# The anomalous moment from the 2P fine structure of hydrogen: an inverse problem

## 1. Model and data

**Conventions.** $\hbar=c=1$, Heaviside–Lorentz units. The particle has mass $m$, signed charge $e$ and $g=2(1+\kappa)$. For the electron $e<0$ and $\alpha=e^2/4\pi$. Bold $\boldsymbol\alpha$ denotes the Dirac matrices. Energies are quoted as frequencies, that is, divided by Planck's constant.

**Model.** One electron is bound to a fixed, spinless point charge $-e$ and sits in a uniform static field $B>0$ along $z$. The anomaly $\kappa$ is a free constant, and no other radiative correction is included. Energies are kept through order $m\alpha^4$. The mass is known: $m$ corresponds to 1.235590 × 10¹⁴ MHz.

**Unknowns.** The anomaly $\kappa$, the coupling $\alpha$ and the Larmor frequency $b=|e|B/2m$ of the uncalibrated field.

**Data.** A sublevel is labelled by the eigenvalue $M$ of $J_z$ and by the zero-field level from which it evolves. The readings below are made for this exercise and rounded to one decimal. They belong to the model and are not measurements of real hydrogen.

| Symbol | Interval | Field | Reading (MHz) |
|---|---|---|---|
| $\Delta$ | $2P_{3/2}$ minus $2P_{1/2}$ | off | 10974.8 |
| $u$ | $2P_{3/2}$: $M=+3/2$ minus $M=-3/2$ | on | 16805.3 |
| $v$ | $2P_{3/2}$: $M=+1/2$ minus $M=-1/2$ | on | 5516.9 |
| $w$ | $2P_{1/2}$: $M=+1/2$ minus $M=-1/2$ | on | 2880.8 |

The field is the same for $u$, $v$ and $w$. The errors are independent, each with standard uncertainty $\epsilon$ = 0.2 MHz, rounding included.

**Problem.** Find $\kappa$, $\alpha$ and $b$ with their uncertainties, and check the four readings against one another.

## 2. The effective Hamiltonian

Take static fields, $\mathbf E=-\nabla A_0$ and $\mathbf B=\nabla\times\mathbf A$. Put $\boldsymbol\pi=\mathbf p-e\mathbf A$ and $\lambda=\kappa e/2m$. In the Dirac representation, with $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$, the Dirac–Pauli Hamiltonian is

$$H_D=\beta m+\mathcal E+\mathcal O,$$

$$\mathcal E=eA_0-\lambda\beta\,\boldsymbol\Sigma\cdot\mathbf B,\qquad \mathcal O=\boldsymbol\alpha\cdot\boldsymbol\pi+i\lambda\beta\,\boldsymbol\alpha\cdot\mathbf E .$$

The even part $\mathcal E$ commutes with $\beta$. The odd part $\mathcal O$ anticommutes with $\beta$ and couples upper to lower components.

**Power counting.** Let $\eta\ll1$ be the velocity; in the atom $\eta\sim\alpha$. Take $\kappa$ at most of order one, lengths of order $1/m\eta$, and

$$p\sim m\eta,\qquad eA_0\sim m\eta^2,\qquad eE\sim m^2\eta^3,\qquad eB\sim m^2\eta^4 .$$

The last premise puts the Zeeman energy at the order of the fine structure. Then $\mathcal O\sim m\eta$ and $\mathcal E\sim m\eta^2$, and their $\lambda$ terms are of order $m\eta^3$ and $m\eta^4$ respectively.

**Foldy–Wouthuysen transformation.** Form $e^{G}H_De^{-G}$ with the anti-Hermitian generator $G=\beta\mathcal O/2m$, and expand in nested commutators. Since $[G,\beta m]=-\mathcal O$, the leading odd term cancels. Repeated commutation with $G$ gives the chains

$$\mathcal O\;\to\;\frac{\beta\mathcal O^2}{m}\;\to\;-\frac{\mathcal O^3}{m^2}\;\to\;-\frac{\beta\mathcal O^4}{m^3},$$

$$\mathcal E\;\to\;\frac{\beta[\mathcal O,\mathcal E]}{2m}\;\to\;-\frac{[\mathcal O,[\mathcal O,\mathcal E]]}{4m^2}.$$

The $k$th commutator of $\mathcal E$ has weight $1/k!$. That of $\mathcal O$ has weight $1/k!-1/(k+1)!$, the second part coming from $\beta m$. Through order $m\eta^4$,

$$e^{G}H_De^{-G}=\beta\left(m+\frac{\mathcal O^2}{2m}-\frac{\mathcal O^4}{8m^3}\right)+\mathcal E-\frac{[\mathcal O,[\mathcal O,\mathcal E]]}{8m^2}+\mathcal O', \tag{1}$$

$$\mathcal O'=\frac{\beta[\mathcal O,\mathcal E]}{2m}-\frac{\mathcal O^3}{3m^2}.$$

The remainder $\mathcal O'$ is odd and of order $m\eta^3$. A second transformation with generator $\beta\mathcal O'/2m$ removes it and changes the even part at order $\mathcal O'^2/m\sim m\eta^6$, which is dropped.

**Evaluation.** From $\alpha_i\alpha_j=\delta_{ij}+i\varepsilon_{ijk}\Sigma_k$ and $[\pi_i,\pi_j]=ie\,\varepsilon_{ijk}B_k$,

$$(\boldsymbol\alpha\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2-e\,\boldsymbol\Sigma\cdot\mathbf B,\qquad [\boldsymbol\alpha\cdot\boldsymbol\pi,\,eA_0]=ie\,\boldsymbol\alpha\cdot\mathbf E,$$

$$[\boldsymbol\alpha\cdot\boldsymbol\pi,\,\boldsymbol\alpha\cdot\mathbf E]=-iD,\qquad D=\nabla\cdot\mathbf E+\boldsymbol\Sigma\cdot(\mathbf E\times\boldsymbol\pi-\boldsymbol\pi\times\mathbf E).$$

The cross term in $\mathcal O^2$ is $-i\lambda\beta[\boldsymbol\alpha\cdot\boldsymbol\pi,\boldsymbol\alpha\cdot\mathbf E]=-\lambda\beta D$. To the order needed in (1),

$$\mathcal O^2=\boldsymbol\pi^2-e\,\boldsymbol\Sigma\cdot\mathbf B-\lambda\beta D,\qquad \mathcal O^4=\boldsymbol\pi^4,\qquad [\mathcal O,[\mathcal O,\mathcal E]]=eD .$$

Take the upper block, $\beta=1$, and subtract the rest energy. The coefficient of $\boldsymbol\sigma\cdot\mathbf B$ is $-e/2m-\lambda$, and that of $D$ is $-e/8m^2-\lambda/2m$. Hence

$$\begin{aligned}H={}&eA_0+\frac{\boldsymbol\pi^2}{2m}-\frac{e}{2m}(1+\kappa)\,\boldsymbol\sigma\cdot\mathbf B-\frac{\boldsymbol\pi^4}{8m^3}\\&-\frac{e}{8m^2}(1+2\kappa)\left[\nabla\cdot\mathbf E+\boldsymbol\sigma\cdot(\mathbf E\times\boldsymbol\pi-\boldsymbol\pi\times\mathbf E)\right]+O(m\eta^6).\end{aligned}\tag{2}$$

The spin Zeeman term carries $1+\kappa=g/2$. The Darwin and spin–orbit terms carry $1+2\kappa=g-1$.

## 3. Forward problem: the six 2P states

Insert $eA_0=-\alpha/r$, so that $e\mathbf E=-\alpha\mathbf r/r^3$ and $e\nabla\cdot\mathbf E=-4\pi\alpha\,\delta^3(\mathbf r)$. Choose $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. The $\mathbf A^2$ term, and $\mathbf A$ inside the last two terms of (2), contribute beyond order $m\alpha^4$. With $\mathbf S=\boldsymbol\sigma/2$, the perturbation of the Schrödinger–Coulomb problem is

$$V=-\frac{p^4}{8m^3}+(1+2\kappa)\left[\frac{\pi\alpha}{2m^2}\delta^3(\mathbf r)+\frac{\alpha}{2m^2r^3}\,\mathbf L\cdot\mathbf S\right]+b\,(L_z+gS_z).$$

Apply first-order degenerate perturbation theory.

- $V$ is even under parity, so it does not couple 2P to 2S.
- The $p^4$ term shifts all six 2P states equally and cancels in the intervals.
- The Darwin term gives zero, because P functions vanish at the origin.
- The 2P radial probability density is $(m\alpha)^5r^4e^{-m\alpha r}/24$, so $\langle r^{-3}\rangle=(m\alpha)^3/24$.

The coefficient of $\mathbf L\cdot\mathbf S$ is therefore $(1+2\kappa)m\alpha^4/48$. The eigenvalues of $\mathbf L\cdot\mathbf S$ are $1/2$ for $j=3/2$ and $-1$ for $j=1/2$, which gives

$$\Delta=(1+2\kappa)\,\frac{m\alpha^4}{32}. \tag{3}$$

Up to a constant, the Hamiltonian on the six states is

$$H_P=\tfrac23\Delta\,\mathbf L\cdot\mathbf S+bJ_z+yS_z,\qquad y=(1+2\kappa)\,b .$$

The factor in $y$ comes from the Zeeman term, through $L_z+gS_z=J_z+(g-1)S_z$. It does not rely on the spin–orbit coefficient.

$H_P$ commutes with $J_z$. The states $M=\pm3/2$ are eigenstates, with energies $\Delta/3\pm(2+\kappa)b$. For $M=\pm1/2$, in the basis $|m_l=M-\tfrac12,\uparrow\rangle$, $|m_l=M+\tfrac12,\downarrow\rangle$,

$$H_P=Mb-\frac\Delta6+\begin{pmatrix}M\Delta/3+y/2&\sqrt2\,\Delta/3\\ \sqrt2\,\Delta/3&-M\Delta/3-y/2\end{pmatrix}.$$

The matrix has eigenvalues $\pm R_+/2$ for $M=+1/2$ and $\pm R_-/2$ for $M=-1/2$, where

$$R_\pm=\sqrt{(y\pm\Delta/3)^2+\tfrac89\Delta^2}.$$

For $\Delta>0$ the two roots of a block do not cross, so the upper one evolves from $2P_{3/2}$. The three intervals in the field are

$$u=2(2+\kappa)\,b,\qquad v=b+s,\qquad w=b-s,\qquad s(y,\Delta)=\tfrac12(R_+-R_-). \tag{4}$$

Diagonalizing $H_P$ gives the six energies plotted against $b$, each labelled by its zero-field level and by $M$, with $\Delta$ = 10974.8 MHz and the anomaly fixed at the value found below, $\kappa$ = 0.001179. The $M=\pm3/2$ sublevels are straight lines, while the $M=\pm1/2$ sublevels bend because states of equal $M$ mix and repel. The intervals $u$, $v$ and $w$ are the vertical distances between sublevels of opposite $M$ from the same level; the readings correspond to $b$ = 4.20 GHz.

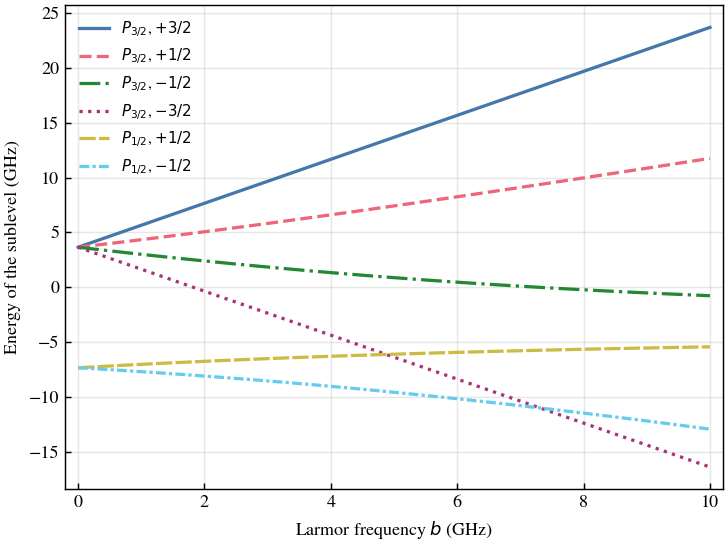

## 4. Inversion

The square roots cancel in $v+w=2b$. For $b>0$ and $1+2\kappa>0$, equations (3) and (4) then give one solution:

$$b=\frac{v+w}{2},\qquad \kappa=\frac{u}{v+w}-2,\qquad \alpha=\left[\frac{32\,\Delta}{m\,(1+2\kappa)}\right]^{1/4}. \tag{5}$$

The field intervals fix $b$ and $\kappa$. The zero-field interval then fixes $\alpha$. The readings give

- $b$ = 4198.85 MHz,
- $\kappa$ = 0.001179,
- $1/\alpha$ = 137.0369.

No expansion in $y/\Delta$ was made in (5); here $y/\Delta$ = 0.383. To first order in the field one would have $s=y/3$, hence $w=\tfrac23(1-\kappa)b$ and $\kappa=(u-6w)/(u+3w)$. On these data that formula returns −0.0188, which has the wrong sign. The mixing of the two $j$ levels has to be kept, as it is in (4).

## 5. Propagation of errors

Collect the data in $\mathbf x=(\Delta,u,v,w)$ and work to first order in their errors. An inferred quantity $q$ changes by $\delta q=\mathbf a_q\cdot\delta\mathbf x$, where $\mathbf a_q$ is its gradient. Independent errors of equal size give

$$\mathrm{Cov}(q,q')=\epsilon^2\,\mathbf a_q\cdot\mathbf a_{q'},\qquad \epsilon_q=\epsilon\,|\mathbf a_q| .$$

Differentiating (5),

$$\mathbf a_b=\tfrac12(0,0,1,1),\qquad \mathbf a_\kappa=\frac{1}{2b}\,(0,\,1,\,-2-\kappa,\,-2-\kappa),$$

$$\mathbf a_{\ln\alpha}=\frac{1}{4\Delta}(1,0,0,0)-\frac{\mathbf a_\kappa}{2(1+2\kappa)} .$$

The two parts of $\mathbf a_{\ln\alpha}$ are orthogonal. Therefore

$$\epsilon_b=\frac{\epsilon}{\sqrt2},\qquad \epsilon_\kappa=\frac{\epsilon}{2b}\sqrt{1+2(2+\kappa)^2},$$

$$\left(\frac{\epsilon_\alpha}{\alpha}\right)^2=\left(\frac{\epsilon}{4\Delta}\right)^2+\left(\frac{\epsilon_\kappa}{2(1+2\kappa)}\right)^2. \tag{6}$$

**The anomaly.** $\kappa$ is the small excess of a ratio over 2. The relative uncertainty of $u$ is 1.2 × 10⁻⁵, while that of $\kappa$ is 6.1 %.

**The coupling.** In (6) the fine-structure reading contributes 4.6 × 10⁻⁶ to $\epsilon_\alpha/\alpha$, and the anomaly contributes 3.6 × 10⁻⁵. Added in quadrature they give 3.6 × 10⁻⁵. The field intervals thus dominate the uncertainty of $\alpha$.

**Correlation.** At fixed $\Delta$, a larger $\kappa$ requires a smaller $\alpha$. The correlation coefficient of the two is

$$C=-\frac{\epsilon_\kappa}{2(1+2\kappa)}\,\frac{\alpha}{\epsilon_\alpha},$$

which equals -0.992.

**Choice of field.** At fixed $\epsilon$, $\epsilon_\kappa$ falls as $1/b$. The two terms of (6) are equal at $b=\Delta\sqrt{1+2(2+\kappa)^2}/(1+2\kappa)$, that is, at $b/\Delta$ = 2.99.

## 6. The redundant reading

Four data and three unknowns leave one constraint. The difference $v-w$ has not been used. By (4), data that fit the model satisfy $\rho=0$, where

$$\rho(\mathbf x)=v-w-2s(y,\Delta),\qquad y=u-\tfrac32(v+w).$$

The gradient of $\rho$ is

$$\mathbf n=(-2s_\Delta,\;-2s_y,\;1+3s_y,\;-1+3s_y),$$

with the partial derivatives

$$s_y=\frac12\left[\frac{y+\Delta/3}{R_+}-\frac{y-\Delta/3}{R_-}\right],\qquad s_\Delta=\frac{s-y\,s_y}{\Delta}.$$

The second follows from Euler's theorem, since $s$ is homogeneous of degree one in $y$ and $\Delta$.

The readings give $\rho$ = -0.33 MHz, with uncertainty $\epsilon|\mathbf n|$ = 0.38 MHz. They satisfy the constraint within one standard uncertainty.

**Least squares.** With equal weights, the best fit is the point of the surface $\rho=0$ nearest to $\mathbf x$. To first order in $\rho$ it is

$$\hat{\mathbf x}=\mathbf x-\frac{\rho\,\mathbf n}{|\mathbf n|^2},\qquad \chi^2=\frac{|\hat{\mathbf x}-\mathbf x|^2}{\epsilon^2}=\frac{\rho^2}{\epsilon^2|\mathbf n|^2}.$$

Here $\chi^2$ = 0.74 for one degree of freedom. The fitted parameters follow by inserting $\hat{\mathbf x}$ in (5).

The error $\delta\hat{\mathbf x}$ is $\delta\mathbf x$ with its component along $\mathbf n$ removed. The covariance of fitted quantities is then

$$\mathrm{Cov}(q,q')=\epsilon^2\left[\mathbf a_q\cdot\mathbf a_{q'}-\frac{(\mathbf a_q\cdot\mathbf n)(\mathbf a_{q'}\cdot\mathbf n)}{|\mathbf n|^2}\right], \tag{7}$$

with the gradients evaluated at the readings. For $q=q'$ the subtracted term is a square, so no variance increases.

| Quantity | Direct inversion | Least squares |
|---|---|---|
| $b$ (MHz) | 4198.85 ± 0.14 | 4198.92 ± 0.11 |
| $\kappa$ | 0.001179 ± 0.000071 | 0.001138 ± 0.000053 |
| $1/\alpha$ | 137.0369 ± 0.0049 | 137.0341 ± 0.0037 |
| Correlation of $\kappa$ and $\alpha$ | -0.992 | -0.986 |

The fitted anomaly lies 21 standard uncertainties above the Dirac value $\kappa=0$.

## 7. Testing the factor $g-1$

Replace $1+2\kappa$ in the spin–orbit term by a free coefficient $c_S$, so that $\Delta=c_S\,m\alpha^4/32$. Equations (4) are unchanged, and so are the fitted $b$ and $\kappa$. The four readings determine the product $c_S\alpha^4$ but not its factors. The value of $\alpha$ found above therefore rests on the coefficient in (2), and a test of that coefficient needs one more datum.

Let an independent value, also made for the exercise and taken as free of error, be $1/\alpha$ = 137.036. With the fitted $\Delta$,

$$c_S=\frac{32\,\Delta}{m\alpha^4}$$

gives $c_S-1$ = 0.002330 ± 0.000018.

Define $T_N=c_S-1-N\kappa$. Equation (2) predicts $T_2=0$. A spin–orbit term that scaled with $g/2$, as the Zeeman term does, would give $T_1=0$. The uncertainties follow from (7) with

$$\mathbf a_{T_N}=\frac{32}{m\alpha^4}(1,0,0,0)-N\,\mathbf a_\kappa .$$

| Hypothesis | Statistic | Value | Value divided by uncertainty |
|---|---|---|---|
| $c_S=g-1$ | $T_2$ | 0.000055 ± 0.000108 | 0.5 |
| $c_S=g/2$ | $T_1$ | 0.001192 ± 0.000056 | 21.2 |

The data of the exercise agree with $c_S=g-1$ within one standard uncertainty and differ from $c_S=g/2$ by more than ten.